# Appendix A. The virtual nitrogen pressure of ammonia from a two-state site

## A.1 General statement

A silicon surface at temperature $T$ lies in a stream of ammonia that also carries hydrogen and nitrogen. The gases are ideal, and the flow holds their partial pressures fixed, whether or not the reaction

$$2\,\mathrm{NH_3}=\mathrm{N_2}+3\,\mathrm{H_2}\tag{A1}$$

is in equilibrium. Chemical potentials are taken per molecule, $k$ is Boltzmann's constant, and the standard pressure is $p_0$ = 100 kPa. The chemical potential of species $i$ and the dimensionless equilibrium constant of (A1) are

$$\mu_i=\mu_i^\circ+kT\ln\frac{p_i}{p_0},\qquad kT\ln K=2\mu^\circ_{\mathrm{NH_3}}-\mu^\circ_{\mathrm{N_2}}-3\mu^\circ_{\mathrm{H_2}}.\tag{A2}$$

Let the solid exchange nitrogen with the gas through $\mathrm{NH_3}=\mathrm{N(solid)}+\tfrac32\mathrm{H_2}$. Two premises are made: this exchange is in equilibrium, and the exchange with $\mathrm{N_2}$ molecules is blocked. The nitriding potential, defined here as the chemical potential of a nitrogen atom in the solid, is then

$$\mu_{\mathrm N}=\mu_{\mathrm{NH_3}}-\tfrac32\mu_{\mathrm{H_2}}.\tag{A3}$$

A solid in equilibrium with molecular nitrogen has instead $\mu_{\mathrm N}=\tfrac12\mu_{\mathrm{N_2}}$. The virtual pressure $p_{\mathrm v}$ is the pressure of ideal nitrogen that gives the same $\mu_{\mathrm N}$ as (A3), so that $\mu^\circ_{\mathrm{N_2}}+kT\ln(p_{\mathrm v}/p_0)=2\mu_{\mathrm{NH_3}}-3\mu_{\mathrm{H_2}}$. Inserting (A2) gives

$$p_{\mathrm v}=K\,\frac{p_{\mathrm{NH_3}}^2\,p_0^2}{p_{\mathrm{H_2}}^3}.\tag{A4}$$

Subtracting the chemical potential of the nitrogen actually present from both sides of the defining relation gives

$$2\mu_{\mathrm{NH_3}}-3\mu_{\mathrm{H_2}}-\mu_{\mathrm{N_2}}=kT\ln\frac{p_{\mathrm v}}{p_{\mathrm{N_2}}}.\tag{A5}$$

The left side is the Gibbs energy released by one forward step of (A1). The virtual and actual pressures therefore coincide in an equilibrated gas, and $p_{\mathrm v}>p_{\mathrm{N_2}}$ in a gas that holds more ammonia than equilibrium allows.

## A.2 The model

The silicon is represented by one surface site with two nondegenerate states, the smallest number that lets an occupation vary. The site is either empty or filled with two nitrogen atoms. With a pair of atoms, both ways of filling it involve whole molecules:

- channel a: $\text{empty}+2\,\mathrm{NH_3}=\text{filled}+3\,\mathrm{H_2}$;
- channel n: $\text{empty}+\mathrm{N_2}=\text{filled}$.

The empty site and the ground levels of $\mathrm{N_2}$ and $\mathrm{H_2}$ have zero energy. The filled site has energy $-\varepsilon$, where $\varepsilon$ is an assumed binding energy. The ground level of $\mathrm{NH_3}$ lies at $-D/2$, so that the assumed parameter $D$ is the energy that (A1) absorbs at zero temperature.

The model molecules are classical rigid rotors with quantum harmonic vibrations. In a volume $V$ one molecule has the partition function $q_i=z_i\,p_0V/kT$, with

$$z_i=\frac{kT}{p_0}\left(\frac{m_ikT}{2\pi\hbar^2}\right)^{3/2}q_i^{\mathrm{rot}}\;e^{-E_i/kT}\prod_s\frac{1}{1-e^{-\Theta_{is}/T}}.\tag{A6}$$

Here $m_i$ is the mass, $E_i$ the ground-level energy including zero-point motion, and $\Theta_{is}=\hbar\omega_{is}/k$ the temperature of vibrational mode $s$. The model $\mathrm{N_2}$ and $\mathrm{H_2}$ are linear, with symmetry number 2 and one mode. The model $\mathrm{NH_3}$ is nonlinear, with symmetry number 3 and six modes. The rotational factors are

$$q^{\mathrm{rot}}_{\text{linear}}=\frac{T}{2\Theta_{\mathrm r}},\qquad q^{\mathrm{rot}}_{\mathrm{NH_3}}=\frac{\sqrt\pi}{3}\left(\frac{T}{\Theta_{\mathrm r}}\right)^{3/2},$$

where $\Theta_{\mathrm r}=\hbar^2/2Ik$ and $I$ is the moment of inertia, for ammonia the geometric mean of the three principal moments.

A gas of $N_i$ molecules has the partition function $q_i^{N_i}/N_i!$. For large $N_i$ its chemical potential is $kT\ln(N_i/q_i)=kT\ln(p_i/p_0z_i)$. Hence $\mu_i^\circ=-kT\ln z_i$, and (A2) becomes

$$K=\frac{z_{\mathrm{N_2}}\,z_{\mathrm{H_2}}^3}{z_{\mathrm{NH_3}}^2}.\tag{A7}$$

## A.3 Solution by counting states

Let $f$ be the probability that the site is filled. Enclose the site in a volume $V$ that contains $A$ ammonia, $B$ hydrogen and $C$ nitrogen molecules when the site is empty. With one channel open, the odds $f/(1-f)$ are the ratio of the canonical partition functions of the filled and empty configurations.

**Channel n open, channel a closed.** Filling the site removes one nitrogen molecule, and the factors of the other gases cancel:

$$\frac{f}{1-f}=e^{\varepsilon/kT}\,\frac{q_{\mathrm{N_2}}^{C-1}/(C-1)!}{q_{\mathrm{N_2}}^{C}/C!}=e^{\varepsilon/kT}\frac{C}{q_{\mathrm{N_2}}}.$$

With $C=p_{\mathrm{N_2}}V/kT$ this is

$$f=\frac{p_{\mathrm{N_2}}}{p_{1/2}+p_{\mathrm{N_2}}},\qquad p_{1/2}=p_0\,z_{\mathrm{N_2}}\,e^{-\varepsilon/kT}.\tag{A8}$$

The occupation rises monotonically with pressure and equals one half at $p_{1/2}$. Each value of $f$ thus identifies one nitrogen pressure, $p_{1/2}f/(1-f)$.

**Channel a open, channel n closed.** Filling the site now changes $A$ to $A-2$ and $B$ to $B+3$, so

$$\frac{f}{1-f}=e^{\varepsilon/kT}\,\frac{A(A-1)}{(B+1)(B+2)(B+3)}\,\frac{q_{\mathrm{H_2}}^3}{q_{\mathrm{NH_3}}^2}.$$

A stream of fixed composition corresponds to $V\to\infty$ at fixed $A/V$ and $B/V$. In this limit the ratio of the two polynomials can be replaced by $A^2/B^3$, and

$$\frac{f}{1-f}=e^{\varepsilon/kT}\left(\frac{p_{\mathrm{NH_3}}}{p_0z_{\mathrm{NH_3}}}\right)^{2}\left(\frac{p_0z_{\mathrm{H_2}}}{p_{\mathrm{H_2}}}\right)^{3}.$$

Multiplying by $p_{1/2}$ gives the nitrogen pressure that would produce the same occupation:

$$p_{1/2}\,\frac{f}{1-f}=\frac{z_{\mathrm{N_2}}z_{\mathrm{H_2}}^3}{z_{\mathrm{NH_3}}^2}\,\frac{p_{\mathrm{NH_3}}^2\,p_0^2}{p_{\mathrm{H_2}}^3}=p_{\mathrm v}.\tag{A9}$$

The binding energy has cancelled, and the remaining prefactor is the $K$ of (A7). The count reproduces (A4) without using the equilibrium condition (A3). In ammonia the site follows the isotherm (A8) with $p_{\mathrm v}$ in place of $p_{\mathrm{N_2}}$.

## A.4 Both channels open

To lift the blocking premise, let the site jump between its states as a Markov process. A filled site empties at rate $r_{\mathrm a}$ through channel a and at rate $r_{\mathrm n}$ through channel n. The rates of each channel are taken to be independent of whether the other is open. Detailed balance with (A9) and (A8) then fixes the filling rates as $r_{\mathrm a}p_{\mathrm v}/p_{1/2}$ and $r_{\mathrm n}p_{\mathrm{N_2}}/p_{1/2}$, and

$$\frac{df}{dt}=\frac{r_{\mathrm a}p_{\mathrm v}+r_{\mathrm n}p_{\mathrm{N_2}}}{p_{1/2}}\,(1-f)-(r_{\mathrm a}+r_{\mathrm n})f.$$

The solution is $f(t)=f_{\mathrm s}+[f(0)-f_{\mathrm s}]e^{-\lambda t}$, where $\lambda=(r_{\mathrm a}+r_{\mathrm n})(1+p_{\mathrm{eff}}/p_{1/2})$ and

$$f_{\mathrm s}=\frac{p_{\mathrm{eff}}}{p_{1/2}+p_{\mathrm{eff}}},\qquad p_{\mathrm{eff}}=\frac{r_{\mathrm a}p_{\mathrm v}+r_{\mathrm n}p_{\mathrm{N_2}}}{r_{\mathrm a}+r_{\mathrm n}}.\tag{A10}$$

The steady state has the form of (A8), with an effective pressure that is a weighted mean of the virtual and actual pressures. For $p_{\mathrm v}>p_{\mathrm{N_2}}$, the virtual pressure is therefore an upper bound on $p_{\mathrm{eff}}$.

In the steady state the net filling rate through channel a equals the net emptying rate through channel n:

$$J=r_{\mathrm a}\left[\frac{p_{\mathrm v}}{p_{1/2}}(1-f_{\mathrm s})-f_{\mathrm s}\right]=\frac{r_{\mathrm a}r_{\mathrm n}}{r_{\mathrm a}+r_{\mathrm n}}\,\frac{p_{\mathrm v}-p_{\mathrm{N_2}}}{p_{1/2}+p_{\mathrm{eff}}}.\tag{A11}$$

Each such cycle carries out (A1) once, so the site catalyses the decomposition of ammonia. By (A5) it dissipates Gibbs energy at the rate $JkT\ln(p_{\mathrm v}/p_{\mathrm{N_2}})$, which is non-negative because $J$ and the logarithm have the same sign.

Finally, assume mass-action kinetics. Emptying through channel a consumes three hydrogen molecules and emptying through channel n consumes none, so $r_{\mathrm a}/r_{\mathrm n}=(p_{\mathrm{H_2}}/p_{\mathrm c})^3$. The crossover pressure $p_{\mathrm c}$ is an assumed parameter of the site. Equations (A4) and (A10) then give

$$p_{\mathrm{eff}}=\frac{K\,p_{\mathrm{NH_3}}^2\,p_0^2+p_{\mathrm c}^3\,p_{\mathrm{N_2}}}{p_{\mathrm{H_2}}^3+p_{\mathrm c}^3}.\tag{A12}$$

## A.5 Numbers

The temperature is 1000 °C, or 1273.15 K, so $kT$ = 0.110 eV. The total pressure is $P$ = 100 kPa, and the mole fraction of hydrogen is $x$ = 1 percent. The hydrogen is taken to come from partial decomposition of a pure ammonia feed, which supplies one nitrogen molecule for every three of hydrogen. Thus

$$p_{\mathrm{H_2}}=xP,\qquad p_{\mathrm{N_2}}=\tfrac13xP,\qquad p_{\mathrm{NH_3}}=\left(1-\tfrac43x\right)P,$$

and (A4) reads

$$\frac{p_{\mathrm v}}{P}=K\left(\frac{p_0}{P}\right)^2\frac{\left(1-\tfrac43x\right)^2}{x^3}.\tag{A13}$$

The reaction energy is assumed to be $D$ = 0.8 eV. In the table the masses are given and the rotational and vibrational temperatures are assumed round values, so the results that follow belong to the model.

| Molecule | Mass (amu) | $\Theta_{\mathrm r}$ (K) | $\Theta_{is}$ (K) | $z_i$ from (A6) |
|---|---|---|---|---|
| $\mathrm{N_2}$ | 28 | 3 | 3400 | 5.07 × 10¹⁰ |
| $\mathrm{H_2}$ | 2 | 90 | 6000 | 3.03 × 10⁷ |
| $\mathrm{NH_3}$ | 17 | 12 | 1400 (one mode), 2300 (two), 4800 (three) | 5.99 × 10¹² |

Equation (A7) gives $K$ = 3.93 × 10⁷. The energy factor $e^{-D/kT}$ = 6.81 × 10⁻⁴ opposes decomposition, but it is outweighed by the factor 5.77 × 10¹⁰ from translation, rotation and vibration.

The virtual pressure is $p_{\mathrm v}/p_0$ = 3.82 × 10¹³, while the actual nitrogen pressure is $p_{\mathrm{N_2}}/p_0$ = 0.00333. The virtual pressure exceeds the total pressure by 13.6 orders of magnitude, of which 7.6 come from $K$ and 6.0 from the composition. It exceeds the actual nitrogen pressure by the factor 1.15 × 10¹⁶. By (A5), $\mu_{\mathrm N}$ lies 2.03 eV per atom above the value that this nitrogen would set.

For three assumed binding energies, the odds $f/(1-f)$ with one channel open are:

| $\varepsilon$ (eV) | $p_{1/2}/p_0$ | Odds, channel n | Odds, channel a |
|---|---|---|---|
| 1 | 5.58 × 10⁶ | 5.98 × 10⁻¹⁰ | 6.86 × 10⁶ |
| 2 | 614 | 5.43 × 10⁻⁶ | 6.23 × 10¹⁰ |
| 4 | 7.43 × 10⁻⁶ | 449 | 5.15 × 10¹⁸ |

The two weaker sites are mostly empty under channel n and mostly filled under channel a. The strongest is mostly filled under either. In every row the ratio of the odds is $p_{\mathrm v}/p_{\mathrm{N_2}}$. By (A8), half filling at a nitrogen pressure $p$ requires $\varepsilon=kT\ln(p_0z_{\mathrm{N_2}}/p)$, which is 3.33 eV for the actual pressure and −0.727 eV for the virtual one. The negative value means that ammonia can fill a site whose energy lies above that of a free nitrogen molecule at rest.

Further decomposition lowers the virtual pressure, since (A13) gives $d\ln p_{\mathrm v}/dx=-3/x-8/(3-4x)$, which is negative for $0<x<\tfrac34$. The gas reaches equilibrium when $p_{\mathrm v}=xP/3$. Taking the square root of this condition leaves the quadratic $1-\tfrac43x=bx^2$, with the positive root

$$x_{\mathrm{eq}}=\frac{3}{2+\sqrt{4+9b}},\qquad b=\frac{P}{p_0\sqrt{3K}}.$$

The ammonia fraction left at equilibrium is $bx_{\mathrm{eq}}^2$ = 5.18 × 10⁻⁵. The next table follows the gas to that point, with $p_{\mathrm{eff}}$ from (A12) for an assumed $p_{\mathrm c}$ = 10 kPa.

| $x$ (percent) | $p_{\mathrm{N_2}}/p_0$ | $p_{\mathrm v}/p_0$ | $p_{\mathrm{eff}}/p_0$ |
|---|---|---|---|
| 0.1 | 3.33 × 10⁻⁴ | 3.92 × 10¹⁶ | 3.92 × 10¹⁰ |
| 1 | 0.00333 | 3.82 × 10¹³ | 3.82 × 10¹⁰ |
| 10 | 0.0333 | 2.95 × 10¹⁰ | 1.47 × 10¹⁰ |
| 50 | 0.167 | 3.49 × 10⁷ | 3.46 × 10⁷ |
| 74.996 (equilibrium) | 0.250 | 0.250 | 0.250 |

In the last row the three pressures coincide, and the current (A11) vanishes.

The effective pressure follows the virtual pressure where $p_{\mathrm{H_2}}$ is well above $p_{\mathrm c}$, but at low hydrogen fractions it levels off near 3.93 × 10¹⁰ times $p_0$, while $p_{\mathrm v}$ keeps growing as $x^{-3}$. The curves show (A13), (A12) and $p_{\mathrm{N_2}}=xP/3$ against $x$ at 1000 °C, with $P$ = 100 kPa and $p_{\mathrm c}$ = 10 kPa. Both $p_{\mathrm v}$ and $p_{\mathrm{eff}}$ stay many orders of magnitude above the actual nitrogen pressure until the ammonia is almost used up, and fall steeply to meet it at $x_{\mathrm{eq}}$ = 74.996 percent.

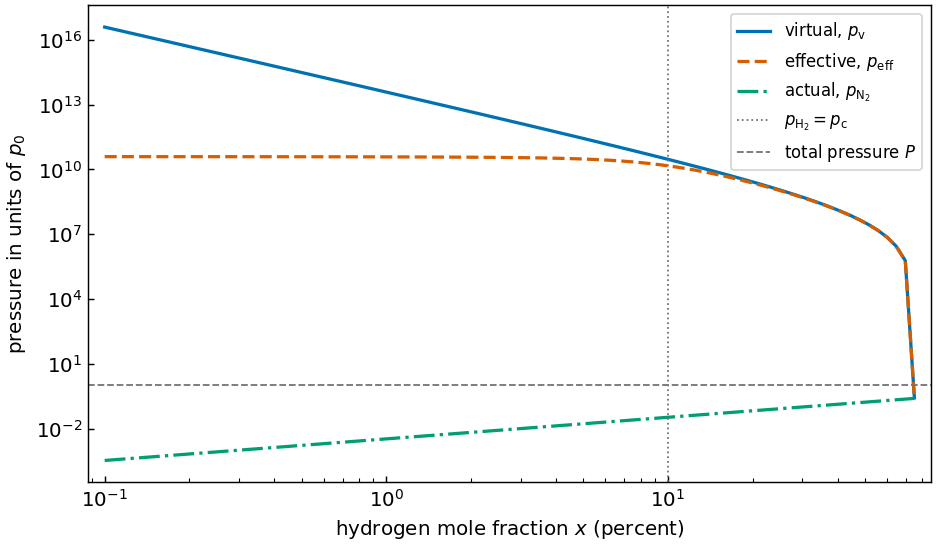

## A.6 Comparison with the general statement

With channel n closed, the odds of the model can be written as $\exp[(\varepsilon+2\mu_{\mathrm N})/kT]$, with $\mu_{\mathrm N}$ from (A3). This is the grand-canonical weight of a state with two nitrogen atoms. For a solid with any number of states that also exchanges hydrogen with $\mathrm{H_2}$ in equilibrium, a state with energy $E_j$, $n_j$ nitrogen atoms and $h_j$ hydrogen atoms has the weight

$$\exp\left[-\frac{E_j-n_j\mu_{\mathrm N}-\tfrac12h_j\mu_{\mathrm{H_2}}}{kT}\right].$$

All these weights are the same in ammonia as in nitrogen at $p_{\mathrm v}$ mixed with hydrogen at the same $p_{\mathrm{H_2}}$. The two-state site has $h_j=0$ in both states, so its comparison gas needs no hydrogen.

The same substitution applies to a bulk nitride. Let $p_{\mathrm d}$ be the ideal nitrogen pressure at which silicon and $\mathrm{Si_3N_4}$ have equal stability, with the Gibbs energies of both solids evaluated at $P$. Forming one formula unit takes up four nitrogen atoms, so in ammonia it changes the Gibbs energy by $-2kT\ln(p_{\mathrm v}/p_{\mathrm d})$. The mechanical load on the solid remains $P$: the virtual pressure is a fugacity, defined through (A2) as a measure of $\mu_{\mathrm N}$.

With channel n open, (A10) gives the departure from the general statement as

$$\frac{p_{\mathrm v}-p_{\mathrm{eff}}}{p_{\mathrm v}}=\frac{r_{\mathrm n}}{r_{\mathrm a}+r_{\mathrm n}}\left(1-\frac{p_{\mathrm{N_2}}}{p_{\mathrm v}}\right).$$

For $p_{\mathrm v}>p_{\mathrm{N_2}}$ this is smaller than $r_{\mathrm n}/r_{\mathrm a}=(p_{\mathrm c}/p_{\mathrm{H_2}})^3$. At 1 percent hydrogen, a crossover pressure below 0.215 kPa is sufficient to keep the relative departure under 0.01. The assumed $p_{\mathrm c}$ = 10 kPa instead puts $p_{\mathrm{eff}}$ below $p_{\mathrm v}$ by the factor 1001, which still leaves it 10.6 orders of magnitude above the total pressure.

As $x\to0$, the virtual pressure (A13) diverges, whereas (A12) tends to the finite limit $KP^2p_0^2/p_{\mathrm c}^3$, equal to 3.93 × 10¹⁰ times $p_0$. For ideal gases at one temperature and fixed partial pressures, the model site therefore takes on the nitriding potential of (A4) in the limit $r_{\mathrm n}/r_{\mathrm a}\to0$, in which its nitrogen returns to the gas as ammonia rather than as $\mathrm{N_2}$.